\section*{Resonant vibrational excitation by a temporary anion}

\subsection*{Model and result}

An electron of energy $E$ meets a molecule of a process gas in its vibrational ground state, is captured into a temporary anion, and leaves the molecule in level $v$. Let $h_0$ be the vibrational Hamiltonian of the neutral molecule and $h_a$ that of the anion without decay. The energy zero is the level $v=0$ of the neutral, so the total energy equals the incident electron energy, $E=\hbar^2k^2/2m_e$. The eigenstates are
\begin{equation}
h_0|v\rangle=v\hbar\omega|v\rangle,\qquad h_a|\tilde n\rangle=E_n|\tilde n\rangle,\qquad E_n=E_a+n\hbar\omega .
\end{equation}
Both potentials are harmonic with the same frequency, and the anion minimum is displaced by $\Delta R$. With the reduced mass $M$ and the lowering operator $b$ of the neutral oscillator,
\begin{equation}
h_0=\hbar\omega\, b^\dagger b,\qquad h_a=E_a+\hbar\omega(b^\dagger-\beta)(b-\beta),\qquad \beta=\Delta R\sqrt{\frac{M\omega}{2\hbar}}>0,\qquad S=\beta^2 .
\end{equation}

The electronic part has one discrete anion state $|d\rangle$ and continuum states $|\varepsilon\rangle$ with $\langle\varepsilon|\varepsilon'\rangle=\delta(\varepsilon-\varepsilon')$. A real coupling $V$, independent of $\varepsilon$ and $R$, connects them. The continuum is extended to $-\infty<\varepsilon<\infty$. The width is
\begin{equation}
\Gamma=2\pi V^2 .
\end{equation}
The result for an open channel, $E>v\hbar\omega$, with $v\ge1$ is
\begin{equation}
\sigma_{0\to v}(E)=\frac{\pi}{k^2}\,g\,W_v(E),\qquad W_v=\Gamma^2|A_v|^2,\qquad
A_v=\sum_{n=0}^{\infty}\frac{\langle v|\tilde n\rangle\langle\tilde n|0\rangle}{E-E_n+i\Gamma/2}.
\end{equation}
The factor $g=d_a(2s_a+1)/[2(2s_t+1)]$ contains the orbital degeneracy $d_a$ of the anion state, its spin $s_a$ and the spin $s_t$ of the target. Each orbital component couples to one angular combination of electron waves, and different components couple to orthogonal combinations. Each then contributes $(\pi/k^2)|\mathcal S_{v0}-\delta_{v0}|^2$ to the orientation-averaged cross section, where $\mathcal S$ is the scattering matrix. Both routes therefore have to find $\mathcal S_{v0}$.

The factor $1/k^2$ is common to all $v$, so the line shapes are compared through $W_v$. They have three regimes: peaks fixed at $E_n$ for $\Gamma\ll\hbar\omega$, overlapping levels whose maxima can shift with $v$ for $\Gamma$ near $\hbar\omega$, and one smooth maximum for $\Gamma\gg\hbar\omega$ at fixed $S$ and $v$.

\subsection*{Route 1: stationary states and Franck--Condon sums}

\textbf{Step 1: eliminate the continuum.} Write the stationary state as $|d\rangle|\xi\rangle+\int d\varepsilon\,|\varepsilon\rangle|\phi_\varepsilon\rangle$. The Schr\"odinger equation gives
\begin{equation}
(E-h_a)|\xi\rangle=V\int d\varepsilon\,|\phi_\varepsilon\rangle,\qquad
(E-\varepsilon-h_0)|\phi_\varepsilon\rangle=V|\xi\rangle .
\end{equation}
With an incident electron in channel $v=0$ and outgoing scattered waves, the second equation has the solution
\begin{equation}
\langle v|\phi_\varepsilon\rangle=\delta_{v0}\,\delta(\varepsilon-E)+\frac{V\langle v|\xi\rangle}{E-v\hbar\omega-\varepsilon+i0}.
\end{equation}
Integrate over $\varepsilon$ with limits that recede symmetrically. The principal value vanishes, and the pole contributes $-i\pi$ for every $v$. Hence
\begin{equation}
\left(E-h_a+\tfrac{i}{2}\Gamma\right)|\xi\rangle=V|0\rangle .
\end{equation}

\textbf{Step 2: read off the scattering matrix.} The transition matrix element is the numerator of the outgoing wave, $T_{v0}=V\langle v|\xi\rangle$. For energy-normalised states $\mathcal S_{v0}=\delta_{v0}-2\pi iT_{v0}$, so
\begin{equation}
\mathcal S_{v0}=\delta_{v0}-i\Gamma\,\langle v|\left(E-h_a+\tfrac{i}{2}\Gamma\right)^{-1}|0\rangle .
\end{equation}
Inserting $\sum_n|\tilde n\rangle\langle\tilde n|=1$ gives $\mathcal S_{v0}=\delta_{v0}-i\Gamma A_v$ and thus the stated cross section. As an operator, $\mathcal S=(E-h_a-i\Gamma/2)(E-h_a+i\Gamma/2)^{-1}$ is unitary, which fixes the prefactor $\Gamma$ independently.

\textbf{Step 3: close the Franck--Condon factors.} The anion states are $|\tilde n\rangle=D|n\rangle$ with
\begin{equation}
D=e^{\beta(b^\dagger-b)}=e^{-S/2}e^{\beta b^\dagger}e^{-\beta b}.
\end{equation}
Expanding the two exponentials yields
\begin{equation}
\langle v|\tilde n\rangle=e^{-S/2}\sum_{j=0}^{\min(v,n)}\frac{\sqrt{v!\,n!}}{j!\,(v-j)!\,(n-j)!}\,\beta^{v-j}(-\beta)^{n-j},\qquad
\langle\tilde n|0\rangle=e^{-S/2}\frac{(-\beta)^n}{\sqrt{n!}} .
\end{equation}
In the product the factors $\sqrt{n!}$ cancel. With $p_m=e^{-S}S^m/m!$ for $m\ge0$ and $p_m=0$ for $m<0$,
\begin{equation}
P_{vn}\equiv\langle v|\tilde n\rangle\langle\tilde n|0\rangle=\frac{\beta^v}{\sqrt{v!}}\sum_{j=0}^{v}(-1)^j\binom{v}{j}p_{n-j}.
\end{equation}
Summation over $n$ turns this into a finite difference of the elastic amplitude:
\begin{equation}
A_v(E)=\frac{\beta^v}{\sqrt{v!}}\sum_{j=0}^{v}(-1)^j\binom{v}{j}A_0(E-j\hbar\omega),\qquad
A_0(E)=\sum_{m=0}^\infty\frac{p_m}{E-E_m+i\Gamma/2}.
\end{equation}

\textbf{Step 4: narrow width.} Near $E_n$ put $x=E-E_n$. If $P_{vn}\ne0$, the other terms add the real background $B_{vn}=\sum_{m\ne n}P_{vm}/(E_n-E_m)$ to leading order. The maximum of $|P_{vn}/(x+i\Gamma/2)+B_{vn}|^2$ then lies at
\begin{equation}
x_{\max}=\frac{B_{vn}\Gamma^2}{4P_{vn}}+\ldots,\qquad W_v(E_n)\to4P_{vn}^2\quad(\Gamma\to0).
\end{equation}
The displacement falls as $\Gamma^2$, faster than the width. The peaks of all channels with $P_{vn}\neq0$ are thus fixed at the same $E_n$.

\textbf{Step 5: comparable width.} When $\Gamma$ is near the level spacing, neighbouring terms overlap and interfere. Their relative signs depend on $v$. For example,
\begin{equation}
P_{1n}=\beta p_n\left(1-\frac nS\right),\qquad
P_{2n}=\frac{S\,p_n}{\sqrt2}\left(1-\frac{2n}{S}+\frac{n(n-1)}{S^2}\right).
\end{equation}
The first changes sign once as $n$ grows through $S$, the second has a quadratic factor. The maxima of the coherent sums consequently need not coincide for different $v$; the numerical example below shows the shift.

\textbf{Step 6: large width.} A finite difference is an average of a derivative:
\begin{equation}
\sum_{j=0}^{v}(-1)^j\binom vjf(E-j\hbar\omega)=(\hbar\omega)^v\int_0^1\!du_1\cdots\int_0^1\!du_v\,
f^{(v)}\!\left(E-\hbar\omega\sum_{i=1}^{v}u_i\right).
\end{equation}
Apply it to $A_0$. The result is the average of $(-1)^vv!\,(E-E_a-\hbar\omega y+i\Gamma/2)^{-v-1}$ over $y=m+\sum_iu_i$, with $m$ distributed as $p_m$. The mean of $y$ is $S+v/2$. Expanding about this mean removes the first-order term, and for $\Gamma/\hbar\omega\to\infty$ at fixed $S$ and $v$
\begin{equation}
W_v\to\frac{\Gamma^2\,v!\,S^v(\hbar\omega)^{2v}}{\left[(E-\bar E_v)^2+\Gamma^2/4\right]^{v+1}},\qquad
\bar E_v=E_a+\left(S+\tfrac v2\right)\hbar\omega .
\end{equation}
This curve has a single maximum and no vibrational structure.

\subsection*{Route 2: a decaying wave packet}

\textbf{Step 1: follow an incident pulse.} Let the electron arrive as a normalisable packet with energy amplitude $f(\varepsilon)$, and let $F(t)=\int d\varepsilon\,f(\varepsilon)e^{-i\varepsilon t/\hbar}$. The time-dependent amplitudes obey
\begin{equation}
i\hbar\,\partial_t|\xi\rangle=h_a|\xi\rangle+V\int d\varepsilon\,|\phi_\varepsilon\rangle,\qquad
i\hbar\,\partial_t|\phi_\varepsilon\rangle=(\varepsilon+h_0)|\phi_\varepsilon\rangle+V|\xi\rangle .
\end{equation}
Solve the second equation from $t=-\infty$:
\begin{equation}
|\phi_\varepsilon(t)\rangle=f(\varepsilon)e^{-i\varepsilon t/\hbar}|0\rangle-\frac{iV}{\hbar}\int_{-\infty}^{t}dt'\,e^{-i(\varepsilon+h_0)(t-t')/\hbar}|\xi(t')\rangle .
\end{equation}
The integral over $\varepsilon$ produces $2\pi\hbar\,\delta(t-t')$, and the end point of the time integral takes half its weight. Therefore
\begin{equation}
i\hbar\,\partial_t|\xi\rangle=\left(h_a-\tfrac i2\Gamma\right)|\xi\rangle+VF(t)|0\rangle .
\end{equation}

\textbf{Step 2: collect the emitted electron.} The causal solution is
\begin{equation}
|\xi(t)\rangle=-\frac{iV}{\hbar}\int_0^\infty d\tau\,F(t-\tau)\,e^{-\Gamma\tau/2\hbar}e^{-ih_a\tau/\hbar}|0\rangle .
\end{equation}
Substitute it into $|\phi_\varepsilon\rangle$, let $t\to\infty$, and remove the free phase. At total energy $E=\varepsilon+v\hbar\omega$ the final amplitude is $f(E)\,\mathcal S_{v0}$, with
\begin{equation}
\mathcal S_{v0}=\delta_{v0}-\frac{\Gamma}{\hbar}\int_0^\infty dt\,e^{iEt/\hbar-\Gamma t/2\hbar}\,c_v(t),\qquad
c_v(t)=\langle v|e^{-ih_at/\hbar}|0\rangle .
\end{equation}

\textbf{Step 3: move the packet.} Try $e^{-ih_at/\hbar}|0\rangle=N(t)e^{\alpha(t)b^\dagger}|0\rangle$. Since $b$ acts on this state as $\alpha$, comparison of the terms with and without $b^\dagger$ gives
\begin{equation}
\dot\alpha=-i\omega(\alpha-\beta),\qquad i\frac{\dot N}{N}=\frac{E_a}{\hbar}-\omega\beta(\alpha-\beta),\qquad \alpha(0)=0,\quad N(0)=1 .
\end{equation}
The solutions are $\alpha=\beta(1-e^{-i\omega t})$ and $N=\exp[-iE_at/\hbar-S(1-e^{-i\omega t})]$. Because $\langle v|e^{\alpha b^\dagger}|0\rangle=\alpha^v/\sqrt{v!}$,
\begin{equation}
c_v(t)=\frac{\beta^v}{\sqrt{v!}}\left(1-e^{-i\omega t}\right)^v\exp\!\left[-\frac{iE_at}{\hbar}-S\left(1-e^{-i\omega t}\right)\right].
\end{equation}

\textbf{Step 4: recover the sum.} Expand $c_v$ in powers of $e^{-i\omega t}$. The coefficient of $e^{-iE_nt/\hbar}$ must be $\langle v|\tilde n\rangle\langle\tilde n|0\rangle$, as follows from the spectral form of $e^{-ih_at/\hbar}$. Each term integrates to
\begin{equation}
\int_0^\infty dt\,e^{i(E-E_n+i\Gamma/2)t/\hbar}=\frac{i\hbar}{E-E_n+i\Gamma/2},
\end{equation}
so $\mathcal S_{v0}=\delta_{v0}-i\Gamma A_v$, and the stated cross section follows again.

\textbf{Step 5: narrow width.} After one period $\tau_p=2\pi/\omega$ the packet repeats apart from a phase. Summing the periods as a geometric series gives
\begin{equation}
A_v=\frac{-\dfrac i\hbar\displaystyle\int_0^{\tau_p}dt\,e^{iEt/\hbar-\Gamma t/2\hbar}c_v(t)}{1-q\,e^{2\pi i(E-E_a)/\hbar\omega}},\qquad q=e^{-\pi\Gamma/\hbar\omega}.
\end{equation}
For $\Gamma\to0$ the denominator at $E_n$ tends to $\pi\Gamma/\hbar\omega$, and the numerator to $-2\pi iP_{vn}/\hbar\omega$. Their ratio again gives $W_v(E_n)\to4P_{vn}^2$. At any other fixed energy $W_v$ vanishes at least as fast as $\Gamma^2$. The peaks are fixed because many returns add in phase at the same energies for every $v$.

\textbf{Step 6: comparable width.} The overlap with level $v$ has the square
\begin{equation}
|c_v(t)|^2=\frac{\mu^v e^{-\mu}}{v!},\qquad \mu(t)=2S(1-\cos\omega t).
\end{equation}
For $1\le v<4S$ it is largest at $t_v$ on the way out and at $\tau_p-t_v$ on the way back, where $\cos\omega t_v=1-v/2S$. The energy phases at these two times differ by $E(\tau_p-2t_v)/\hbar$, and the damping of the amplitude between them is $e^{-\Gamma(\tau_p-2t_v)/2\hbar}$. The returning packet interferes with the outgoing one: this is the boomerang oscillation. Its phase depends on $v$ through $t_v$ and through the phase of $c_v$.

\textbf{Step 7: large width.} The factor $e^{-\Gamma t/2\hbar}$ restricts the integral to times of order $\hbar/\Gamma$, for which $\omega t\to0$. There
\begin{equation}
c_v(t)\to\frac{(i\beta\omega t)^v}{\sqrt{v!}}\,e^{-i\bar E_vt/\hbar},
\end{equation}
where $\bar E_v$ includes the first-order phase $-v\omega t/2$ of $(1-e^{-i\omega t})^v$. The bounds $|1-e^{-i\omega t}|\le\omega t$ and $|e^{-S(1-e^{-i\omega t})}|\le1$ allow the limit to be taken under the integral. With $\int_0^\infty t^ve^{-pt}dt=v!/p^{v+1}$ one finds
\begin{equation}
A_v\to\frac{(-1)^v\sqrt{v!}\,(\beta\hbar\omega)^v}{(E-\bar E_v+i\Gamma/2)^{v+1}},
\end{equation}
which is the smooth curve of Route 1. To first order in $\omega t$ the packet parameter is $\alpha=i\beta\omega t$. It is imaginary, so the nuclei have gained momentum but no displacement: the anion has delivered an impulse.

\subsection*{The three regimes in numbers}

Consider a model molecule with assumed values $S=$ 2, $\hbar\omega=$ 0.05 eV, $E_a=$ 2 eV and $g=$ 2. Three assumed ratios $\Gamma/\hbar\omega$ are used: 0.05, 1 and 20. The table lists positions of maxima of $W_v$ as $(E-E_a)/\hbar\omega$. In the narrow case it follows the peak $n=3$, for which $P_{1n}$ and $P_{2n}$ are both nonzero.

\begin{center}
\begin{tabular}{lll}
$\Gamma/\hbar\omega$ & $v=1$ & $v=2$\\ \hline
0.05 & 2.998 & 3.001\\
1 & 1.18 and 2.71 & 1.88\\
20 & 2.40 & 2.84
\end{tabular}
\end{center}

In the first row both maxima lie within $\Gamma/10$ of $E_3$. In the second row the listed maximum for $v=2$ falls between the two for $v=1$, so the oscillations have shifted. The passes of the packet are separated by 0.770 of a period for $v=1$ and by 0.667 for $v=2$. In the third row the maxima lie within $\Gamma/20$ of $\bar E_v$.

The line shapes $W_1$ and $W_2$ are compared at the same width, $\Gamma/\hbar\omega=$ 1, and the same $S=$ 2, as functions of $(E-E_a)/\hbar\omega$. The largest maximum of $W_2$, marked by the vertical line at 1.88, lies between the main maximum of $W_1$ and its shallow second one.

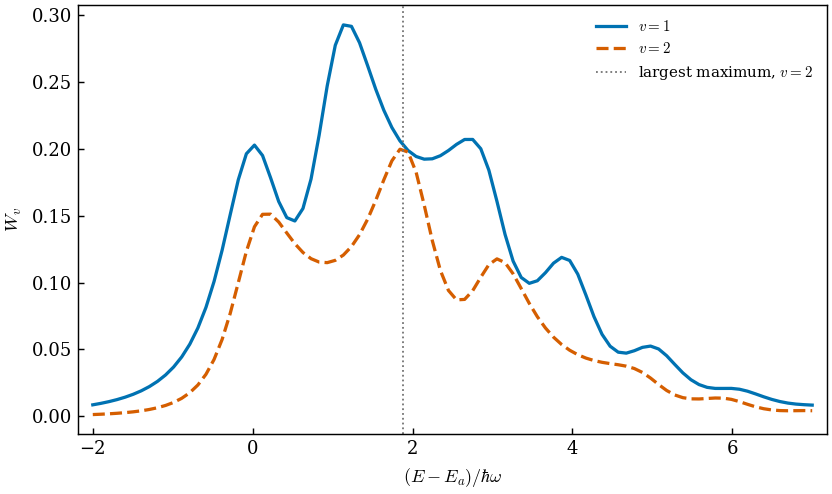

For $\Gamma/\hbar\omega=$ 1, the first listed maximum of $W_1$ occurs at $E=$ 2.059 eV. The cross section there is $\sigma_{0\to1}=$ 0.0342 nm$^2$.

\subsection*{What each route assumes}

\textbf{Shared premises.} Both routes use one anion state, a coupling $V$ independent of electron energy and bond length, and a continuum extended over all energies. These premises make $\Gamma$ a constant and the anion potential local. Both omit direct scattering without capture and evaluate the formula for open channels.

\textbf{Route 1.} The stationary route assumes outgoing boundary conditions, symmetric limits in the continuum integral, and a complete discrete set of anion vibrational states. Steps 1 and 2 hold for any pair of potentials with that property. Equal harmonic frequencies enter in Step 3, where the Franck--Condon products close.

\textbf{Route 2.} The time-dependent route assumes a normalisable incident pulse and a molecule in $v=0$ before it arrives. The flat continuum gives a response without memory. Steps 1 and 2 require no discrete anion spectrum. Equal harmonic frequencies enter in Step 3, where the packet keeps its coherent form. The repetition in Step 5 follows from the equal spacing of the anion levels.